# Thin-oxide growth with two decaying rate terms

## What I want to obtain

I let dry oxygen grow an oxide of thickness $x(t)$ on silicon. The clock starts at $t=0$, when an oxide of thickness $x_i\ge 0$ is already present, and $x$ counts the whole oxide, including $x_i$. The rate equation I am after is

$$\frac{dx}{dt}=\frac{B+K_1e^{-t/\tau_1}+K_2e^{-t/\tau_2}}{2x+A},\qquad x(0)=x_i .$$

I want to see how it follows from a flux balance plus one postulate, and then to solve it for $x(t)$ in closed form.

## Premises

1. The oxide is a plane layer. Temperature and oxygen pressure are constant during growth.
2. Oxygen molecules pass through three steps in series: entry from the gas, diffusion through the oxide, and reaction at the silicon interface. The flux $J$ (molecules per area and time) is the same in all three, so storage of dissolved oxygen in the oxide is left out.
3. Each step is linear in concentration. The entry coefficient $h$, the diffusion coefficient $D$ and the reaction coefficient $k$ are positive constants. $C^*$ is the oxygen concentration the oxide would have in equilibrium with the gas.
4. A unit volume of new oxide takes up $N$ oxygen molecules. For $\mathrm{Si+O_2\to SiO_2}$ this $N$ equals the number of $\mathrm{SiO_2}$ units per volume.
5. At a given thickness, the flux is multiplied by a factor that depends on time alone,

$$\varphi(t)=1+a_1e^{-t/\tau_1}+a_2e^{-t/\tau_2},\qquad a_j\ge0,\quad \tau_j>0 .$$

Premises 1 to 4 give the linear-parabolic law. Premise 5 is the postulate that carries the growth beyond it.

## Step 1: the flux balance without transients

Let $C_0$ be the oxygen concentration in the oxide at its outer face and $C_i$ that at the silicon interface. The three steps read

$$J=h(C^*-C_0),\qquad J=\frac{D}{x}(C_0-C_i),\qquad J=kC_i .$$

I rewrite each one as a concentration drop:

$$C^*-C_0=\frac{J}{h},\qquad C_0-C_i=\frac{Jx}{D},\qquad C_i=\frac{J}{k}.$$

In this form the middle relation also holds at $x=0$, where the two concentrations coincide. Adding the three removes $C_0$ and $C_i$:

$$C^*=J\left(\frac1h+\frac xD+\frac1k\right).$$

In a time $dt$ the interface takes up $J\,dt$ molecules per area, and these make an oxide of thickness $dx=J\,dt/N$. Hence

$$\frac{dx}{dt}=\frac{C^*/N}{1/h+x/D+1/k}.$$

I multiply numerator and denominator by $2D$ and define

$$B=\frac{2DC^*}{N},\qquad A=2D\left(\frac1k+\frac1h\right).$$

The rate becomes $dx/dt=B/(2x+A)$. Both constants are positive. $A$ is a length, and $B$ is a length squared per time.

## Step 2: the transients enter the numerator

By premise 5 the rate at thickness $x$ and time $t$ is $\varphi(t)\,B/(2x+A)$. With $K_j=a_jB$ the numerator is

$$f(t)=B+K_1e^{-t/\tau_1}+K_2e^{-t/\tau_2},$$

and the rate equation above is established. The amplitudes $K_j$ have the unit of $B$.

I can place $\varphi$ in the flux chain in two ways.

- If the driving concentration becomes $\varphi C^*$, then $J$ is multiplied by $\varphi$, because $J$ is proportional to $C^*$.
- If $h$, $D$ and $k$ are all multiplied by $\varphi$, each of the three resistances is divided by $\varphi$, and $J$ is again multiplied by $\varphi$.

Both readings lead to the same differential equation with the same $A$, $B$ and $K_j$. A record of $x(t)$ therefore cannot tell them apart. In the second reading $A$ stays constant because it contains the ratios $D/k$ and $D/h$.

## Step 3: integration

Since $A>0$ and $x\ge0$, the factor $2x+A$ is positive. I multiply by it:

$$(2x+A)\frac{dx}{dt}=f(t).$$

The chain rule turns the left side into a total derivative,

$$\frac{d}{dt}\left(x^2+Ax\right)=f(t).$$

I integrate from $0$ to $t$. The left side gives $x^2+Ax-x_i^2-Ax_i$. On the right, the constant gives $Bt$, and each exponential gives

$$\int_0^tK_je^{-s/\tau_j}\,ds=K_j\tau_j\left(1-e^{-t/\tau_j}\right).$$

I collect the transient part in

$$E(t)=K_1\tau_1\left(1-e^{-t/\tau_1}\right)+K_2\tau_2\left(1-e^{-t/\tau_2}\right).$$

The integrated law is then

$$x^2+Ax=M(t),\qquad M(t)=x_i^2+Ax_i+Bt+E(t).$$

## Step 4: choosing the root

Completing the square gives $(x+A/2)^2=A^2/4+M$. The two roots are

$$x=-\frac A2\pm\sqrt{\frac{A^2}{4}+M(t)} .$$

The lower sign gives a negative number and cannot be a thickness. The upper sign gives

$$\boxed{\,x(t)=-\frac A2+\sqrt{\frac{A^2}{4}+x_i^2+Ax_i+Bt+E(t)}\,}$$

At $t=0$ the radicand is $(x_i+A/2)^2$, so the formula returns $x_i$.

Step 3 shows that every non-negative solution must obey this formula. For the converse I differentiate the boxed expression. The square root equals $x+A/2$, so

$$\frac{dx}{dt}=\frac{M'(t)}{2(x+A/2)}=\frac{f(t)}{2x+A}.$$

The formula therefore solves the initial value problem, and no other non-negative solution exists.

When $M$ is small compared with $A^2$, the boxed form subtracts two nearly equal numbers. Multiplying and dividing by the sum of the root and $A/2$ removes the subtraction:

$$x=\frac{2M}{A+\sqrt{A^2+4M}} .$$

For $M>0$ this gives two upper bounds at once. Leaving out $4M$ under the root makes the denominator smaller, so $x<M/A$. From $x^2=M-Ax$ I get $x<\sqrt M$.

## How the rate falls

I differentiate $(2x+A)\dot x=f$ once more, with dots for time derivatives:

$$2\dot x^2+(2x+A)\ddot x=\dot f,\qquad \dot f=-\frac{K_1}{\tau_1}e^{-t/\tau_1}-\frac{K_2}{\tau_2}e^{-t/\tau_2}\le0 .$$

Since $\dot x>0$, this gives $\ddot x<0$: the growth rate falls throughout. Two causes add up. The term $-2\dot x^2$ comes from the thickening oxide, and $\dot f$ from the fading transients. At the start,

$$\dot x(0)=\frac{B+K_1+K_2}{2x_i+A},$$

$$\ddot x(0)=-\frac{K_1/\tau_1+K_2/\tau_2}{2x_i+A}-\frac{2(B+K_1+K_2)^2}{(2x_i+A)^3}.$$

The first term of $\ddot x(0)$ is absent in the linear-parabolic law.

## What the transients leave behind

I compare $x(t)$ with two linear-parabolic curves that have the same $A$ and $B$.

**The curve without transients.** Let $x_P$ start from the same $x_i$ with $K_1=K_2=0$. Then $x_P^2+Ax_P=x_i^2+Ax_i+Bt$. I subtract this from the integrated law and factor the difference:

$$(x-x_P)(x+x_P+A)=E(t).$$

If at least one $K_j$ is positive, $x$ is ahead for every $t>0$. The curve $x_P$ reaches the thickness $x(t)$ at the later time $t+E(t)/B$, because there its own right side equals $M(t)$. The lead in time, $E/B$, rises towards $(K_1\tau_1+K_2\tau_2)/B$.

The lead in thickness behaves differently. At late times $M/(Bt)\to1$, so both $x$ and $x_P$ grow as $\sqrt{Bt}$, and

$$\sqrt t\,(x-x_P)\to\frac{K_1\tau_1+K_2\tau_2}{2\sqrt B}.$$

The thickness lead starts at zero, becomes positive and returns to zero, so it has a maximum at some finite time. At that maximum the two rates agree, which means

$$\frac{f(t)}{B}=\frac{2x+A}{2x_P+A}.$$

**The late curve.** Let $x_D$ obey

$$x_D^2+Ax_D=x_i^2+Ax_i+K_1\tau_1+K_2\tau_2+Bt .$$

This is a linear-parabolic curve with a larger starting thickness. Subtracting again,

$$(x_D-x)(x_D+x+A)=K_1\tau_1e^{-t/\tau_1}+K_2\tau_2e^{-t/\tau_2}.$$

The actual curve approaches $x_D$ from below. Traced back to $t=0$, the late curve gives the apparent starting thickness

$$x_E=-\frac A2+\sqrt{\frac{A^2}{4}+x_i^2+Ax_i+K_1\tau_1+K_2\tau_2}.$$

A fit of the linear-parabolic law to late data thus returns $x_E$ in place of $x_i$. From late data on one run I can extract the sum $K_1\tau_1+K_2\tau_2$ if $x_i$ is known, but not its four factors.

## Sensitivity to the inputs

I differentiate $x^2+Ax=M$ at fixed $t$ with respect to each input. For the starting thickness,

$$(2x+A)\frac{\partial x}{\partial x_i}=2x_i+A,\qquad\text{so}\qquad \frac{\partial x}{\partial x_i}=\frac{2x_i+A}{2x+A}.$$

This is below one for $t>0$: a small difference in the starting oxide shrinks during growth. The other derivatives follow in the same way:

$$\frac{\partial x}{\partial A}=-\frac{x-x_i}{2x+A},\qquad \frac{\partial x}{\partial B}=\frac{t}{2x+A},$$

$$\frac{\partial x}{\partial K_j}=\frac{\tau_j\left(1-e^{-t/\tau_j}\right)}{2x+A},\qquad
\frac{\partial x}{\partial\tau_j}=\frac{K_j\left[1-(1+t/\tau_j)e^{-t/\tau_j}\right]}{2x+A}.$$

In these derivatives the other members of the set $x_i,A,B,K_1,K_2,\tau_1,\tau_2$ are held fixed.

## Interrupted growth

I split a run into parts of length $t_a$ and $t_b$, with no growth in the pause. The rate depends explicitly on time, so I must state what the transients do in the pause.

If they are frozen, the second part begins with amplitudes $K_je^{-t_a/\tau_j}$. Its numerator is $f(t_a+s)$ at time $s$ after the restart. The two integrals of $f$ join into one from $0$ to $t_a+t_b$, and the final thickness is that of the unbroken run.

If the pause restores the full amplitudes, the second part adds $Bt_b+E(t_b)$ to $x^2+Ax$. Compared with the unbroken run the surplus is

$$E(t_a)+E(t_b)-E(t_a+t_b)=\sum_{j=1}^{2}K_j\tau_j\left(1-e^{-t_a/\tau_j}\right)\left(1-e^{-t_b/\tau_j}\right).$$

To see this, set $p=e^{-t_a/\tau_j}$ and $q=e^{-t_b/\tau_j}$. Then $(1-p)+(1-q)-(1-pq)=(1-p)(1-q)$. The surplus is positive when some $K_j>0$, so the restored run ends with the thicker oxide. Comparing the two final thicknesses is therefore a test of the transient clock.

## The time for a wanted thickness

For a target $x_g>x_i$ I need the time $T$ at which

$$Q(T)=G,\qquad Q(t)=Bt+E(t),\qquad G=x_g^2+Ax_g-x_i^2-Ax_i .$$

Here $Q'=f\ge B>0$ and $Q(0)=0$, so there is one positive root. Since $B\le f\le B+K_1+K_2$, it lies in the interval

$$\frac{G}{B+K_1+K_2}\le T\le\frac GB .$$

Newton's method is safe from the start value $T_0=0$:

$$T_{n+1}=T_n+\frac{G-Q(T_n)}{f(T_n)} .$$

The reason is that $Q''=\dot f\le0$, so $Q$ lies on or below each of its tangents. At $T_{n+1}$ the tangent has the value $G$, hence $Q(T_{n+1})\le G$ and $T_{n+1}\le T$. Each step also goes forward as long as $Q(T_n)<G$. The sequence rises and is bounded by $T$, so it has a limit. At the limit the correction must vanish, which makes the limit equal to $T$. The first step gives the lower end of the interval above.

With one transient, of amplitude $K>0$ and time $\tau$, the root has a closed form. I set $\kappa=K/B$, $g=G/(B\tau)$ and $u=T/\tau$. The condition is $u+\kappa(1-e^{-u})=g$. With $v=\kappa e^{-u}$ it becomes $u=g-\kappa+v$, and inserting this into the definition of $v$ gives $ve^v=\kappa e^{\kappa-g}$. The principal Lambert function $W$ solves this for $v>0$:

$$T=\tau\left[g-\kappa+W\!\left(\kappa e^{\kappa-g}\right)\right].$$

## Numerical illustration: a model of Si(100) in dry oxygen

I take a model system for Si(100) in dry $\mathrm{O_2}$ at 800 °C and 1 atm. All rate constants are assumed parameters for this condition:

| Assumed parameter | Value |
|---|---|
| $A$ | 150 nm |
| $B$ | 0.1 nm²/s |
| $K_1$ | 0.25 nm²/s |
| $\tau_1$ | 720 s |
| $K_2$ | 0.12 nm²/s |
| $\tau_2$ | 10800 s |

The run starts from a given oxide of 1 nm and lasts 6000 s. The contributions to $M$ are:

| Contribution | Value in nm² |
|---|---|
| Starting oxide, $x_i^2+Ax_i$ | 151.0 |
| Steady term, $Bt$ | 600.0 |
| First transient | 180.0 |
| Second transient | 552.4 |
| Sum $M$ | 1483 |

The positive root gives a final thickness of

$x=$ 9.31 nm.

Without the transients the same run would end at $x_P=$ 4.85 nm. The linear-parabolic curve would need 7320 s more to reach the thickness $x$. The late curve stands at $x_D=$ 13.6 nm at the end of the run, so the model oxide is still 4.30 nm below it. The run is shorter than $\tau_2$, and the second transient is still feeding growth.

The growth time $t$ is varied in the plot and continues past the end of the run at 6000 s, while the starting oxide of 1 nm and the assumed rate constants of the table are held fixed. The thickness $x$ starts together with $x_P$, pulls ahead of it and approaches the late curve $x_D$ from below.

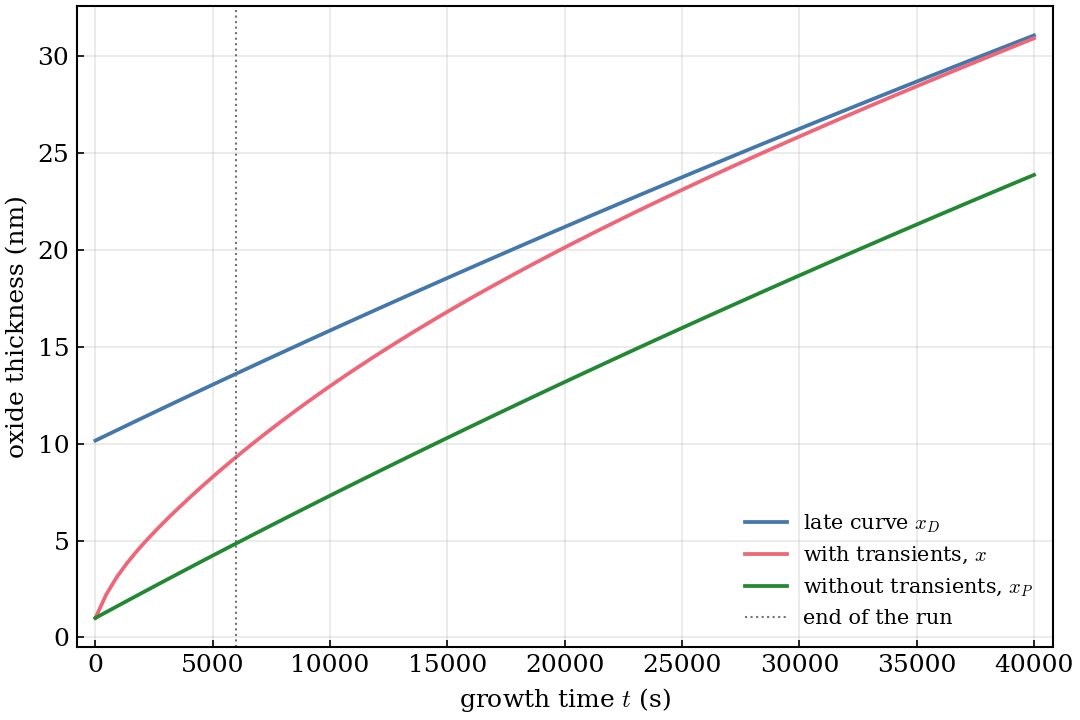

The growth rate falls from 0.00309 nm/s at the start to 0.00100 nm/s at the end. The sensitivity $\partial x/\partial x_i$ at the end is 0.901, so that fraction of a small error in the starting thickness survives.

For a target of 5 nm in the same run, Newton's method from zero gives successively 1327.7 s, 2100.2 s, 2169.4 s and 2169.7 s. The oxide of this model reaches 5 nm after 2170 s. These results belong to the assumed parameters.